\section*{Question}

I am optimising a silicon grating coupler in one dimension. The design density is 1 for silicon and 0 for void. I smooth it with a normalised triangular filter whose weight falls linearly from its centre to zero at a distance $R=100$ nm. I then project: silicon remains wherever the filtered density is at least a threshold. The nominal threshold is $\eta=1/2$ and the eroded threshold is $q=0.60$.

My narrowest feature is an isolated solid line that just survives erosion. How does its nominal width respond if I change one thing at a time?

\begin{enumerate}
\item $R$ goes to 120 nm, and the line is redrawn so that it again just survives.
\item $R$ goes to 120 nm, but the drawn line stays as it is.
\item $q$ goes to 0.65, and the line is redrawn.
\item $\eta$ goes to 0.55.
\item $q$ goes to 0.80, and the line is redrawn.
\end{enumerate}

I would like to see the sign of each effect before the numbers.

\section*{Answer}

Keep two widths apart: the \emph{drawn} width $2h$ in the design density, and the \emph{nominal} width $W$ left after filtering and projection at $\eta$. Erosion fixes the first, and the second follows from it.

\subsection*{The starting point}

Let the drawn line occupy $|x|\le h$, with no other silicon present. The filter is
\begin{equation}
w(t)=\frac{1}{R}\left(1-\frac{|t|}{R}\right)\quad (|t|\le R),
\end{equation}
and zero elsewhere. The filtered density $f(x)$ is the integral of $w$ from $x-h$ to $x+h$. It is symmetric, and for $x>0$ its slope $w(x+h)-w(x-h)$ is never positive, so its maximum is at the centre.

Write $a=h/R$ and $u=|x|/R$. For a point inside the drawn line ($u\le a$) with $u+a\le 1$, the filter weight missed on the two sides is $\tfrac12(1-a+u)^2$ and $\tfrac12(1-a-u)^2$. Hence
\begin{equation}
f=1-(1-a)^2-u^2 .
\label{eq:profile}
\end{equation}
The line just survives erosion when its central value equals $q$:
\begin{equation}
1-(1-a)^2=q \quad\Longrightarrow\quad h=R\left(1-\sqrt{1-q}\right).
\label{eq:drawn}
\end{equation}
Equation \eqref{eq:profile} then reads $f=q-u^2$. Setting $f=1/2$ at the nominal edge gives
\begin{equation}
W=2R\sqrt{q-\tfrac12},\qquad \tfrac12\le q\le\tfrac34 .
\label{eq:width}
\end{equation}

The range comes from the two conditions on \eqref{eq:profile}. With $s=\sqrt{1-q}$, the condition $u+a\le1$ becomes $\sqrt{q-1/2}\le s$, which means $q\le3/4$. The condition $u\le a$ holds because
\begin{equation}
a^2-\left(q-\tfrac12\right)=2\left(s-\tfrac12\right)^2\ge 0 .
\label{eq:inside}
\end{equation}

A narrower drawn line has a central value below $q$ and does not survive. A wider one has a filtered density at least as large at every point, so its nominal width is no smaller. Thus $W$ is the minimum nominal width for a single solid line.

For your settings the drawn width is 73.5 nm and the nominal width is $W=63.2$ nm. Below, differences are taken before rounding.

\subsection*{1. Larger filter, line redrawn}

\textbf{Reasoning.} $R$ is the one length in the survival problem. With both thresholds fixed, the redrawn line and its filtered profile stretch in proportion to $R$. The width must grow by the same factor as $R$.

\textbf{Calculation.} Equation \eqref{eq:width} gives 75.9 nm, an increase of 20\%.

\subsection*{2. Larger filter, drawn line unchanged}

\textbf{Reasoning.} Now the sign reverses. For a point inside the drawn line, silicon extends distances $d=h\pm x$ to either side. Each side contributes $d/R-d^2/(2R^2)$ to the filtered density, and this falls as $R$ grows for $0<d<R$. Here $2h<R$, so the filtered density drops throughout the drawn line. The nominal edges lie inside it, by \eqref{eq:inside}, and therefore move inward.

\textbf{Calculation.} Keep $h$ fixed and set \eqref{eq:profile} equal to $1/2$:
\begin{equation}
W=2\sqrt{\frac{R^2}{2}-(R-h)^2},\qquad
\frac{\partial W}{\partial R}\bigg|_h=\frac{2(2h-R)}{W}<0 .
\end{equation}
At the new $R$ the nominal width is 32.9 nm, a loss of 30.4 nm. The central value is 0.519, below $q$, so the eroded design has lost the line altogether. The nominal line shrinks to zero width when the central value reaches $1/2$, at
\begin{equation}
R=\frac{h}{1-1/\sqrt2}=125.5\ \text{nm}.
\end{equation}

The two curves cross at your starting value $R=100$ nm and separate in opposite directions as $R$ grows. They show the nominal width against $R$ for the redrawn line of case 1 and for a drawn width held at 73.5 nm, both with $q=0.60$ and $\eta=1/2$. The redrawn line widens in proportion to $R$, while the unchanged one narrows ever more steeply until it vanishes.

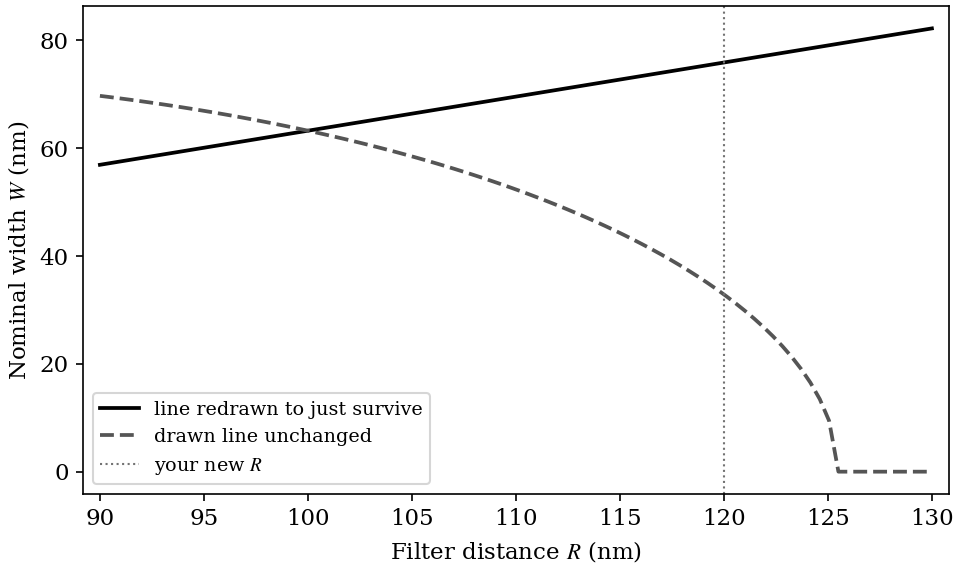

\subsection*{3. Slightly higher eroded threshold}

\textbf{Reasoning.} A higher $q$ demands a higher central value, hence a wider drawn line. The nominal cut stays at $1/2$, so the nominal width rises. Because $W$ follows a square root, the rise is smaller than the initial slope predicts.

\textbf{Calculation.} The slope is
\begin{equation}
\frac{\partial W}{\partial q}=\frac{R}{\sqrt{q-1/2}} .
\end{equation}
For your step it predicts a gain of 15.8 nm. The full formula gives $W=77.5$ nm, a gain of 14.2 nm.

\subsection*{4. Higher nominal threshold}

\textbf{Reasoning.} The survival condition contains $q$ but not $\eta$. The drawn line and its filtered profile therefore stay exactly as they were. You merely cut the same peak at a higher level, where it is narrower.

\textbf{Calculation.} Setting $q-u^2=\eta$ gives, for $1/2\le\eta\le q\le3/4$,
\begin{equation}
W=2R\sqrt{q-\eta}.
\end{equation}
The new width is 44.7 nm, a loss of 18.5 nm. This exceeds the gain in case 3, although the two thresholds were raised by the same amount. The width depends on the gap $q-\eta$, and a square root loses more when the gap shrinks than it gains when the gap grows equally.

\subsection*{5. Eroded threshold beyond $3/4$}

\textbf{Reasoning.} The drawn line must widen again, so the sign is positive. The size needs a new formula, because $q$ has left the range of \eqref{eq:width}. The drawn line is now wider than $R$. A filter centred on one of its edges cannot reach the other edge, so it sees silicon on one side and void on the other. By symmetry the filtered density there is $1/2$. The nominal edge therefore coincides with the drawn edge.

\textbf{Calculation.} The nominal width equals the drawn width from \eqref{eq:drawn}:
\begin{equation}
W=2R\left(1-\sqrt{1-q}\right),\qquad \tfrac34\le q<1 .
\end{equation}
This gives 110.6 nm, an increase of 47.3 nm over your starting design. Using \eqref{eq:width} outside its range would give 109.5 nm. The identity in \eqref{eq:inside} shows why that value is too small: the square of the drawn half-width exceeds the square of the extrapolated half-width by $2R^2(s-1/2)^2$. At $q=3/4$ this difference vanishes, and both formulas give $W=R$.